# Which matrix rotates the wave vector?

A hexagonal layer has one s orbital per site, on-site energy zero and hopping $-t$ to six neighbours ($t=1$ eV). To average its band energy $\varepsilon$ over an $N\times N$ mesh of wave vectors, a program groups points linked by a threefold map. It keeps the first listed point of each group, weighted by group size. Two integer matrices, $V$ and $W$, were tried as the map. Only one is the $120^\circ$ rotation of the wave-vector coordinates. Which? And from what $N$ does "one third of the points" hold within 5 %?

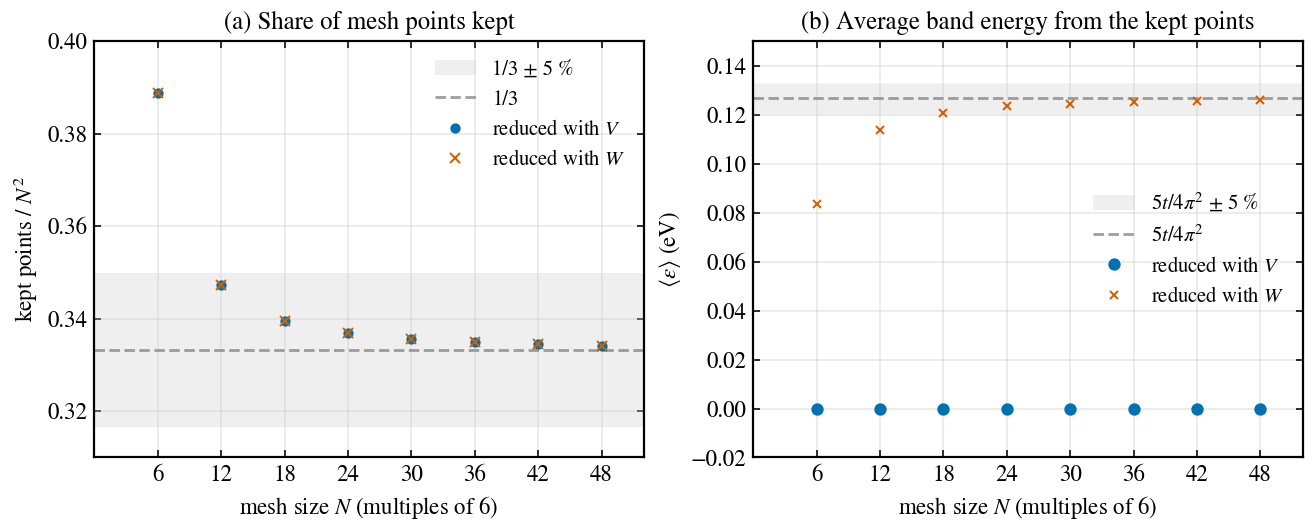

**Reasoning.** Panel (a) cannot separate the matrices: each cross sits on a dot. Both maps leave three points fixed and group the rest in threes, so the kept share is

$$\frac13+\frac{2}{N^2}.$$

The excess over $1/3$ is $6/N^2$ in relative terms: 17 % at $N=6$, 4.2 % at $N=12$. For multiples of 6, the simple third is good enough from $N=12$ upward.

Panel (b) decides. Hopping cannot shift the mean of a single band, so it must equal the on-site energy. Only the $V$ series does, at every mesh drawn. $W$ groups points of unequal energy, and its crosses settle smoothly on a wrong value. Read it off at the right edge: convergence alone would have passed it.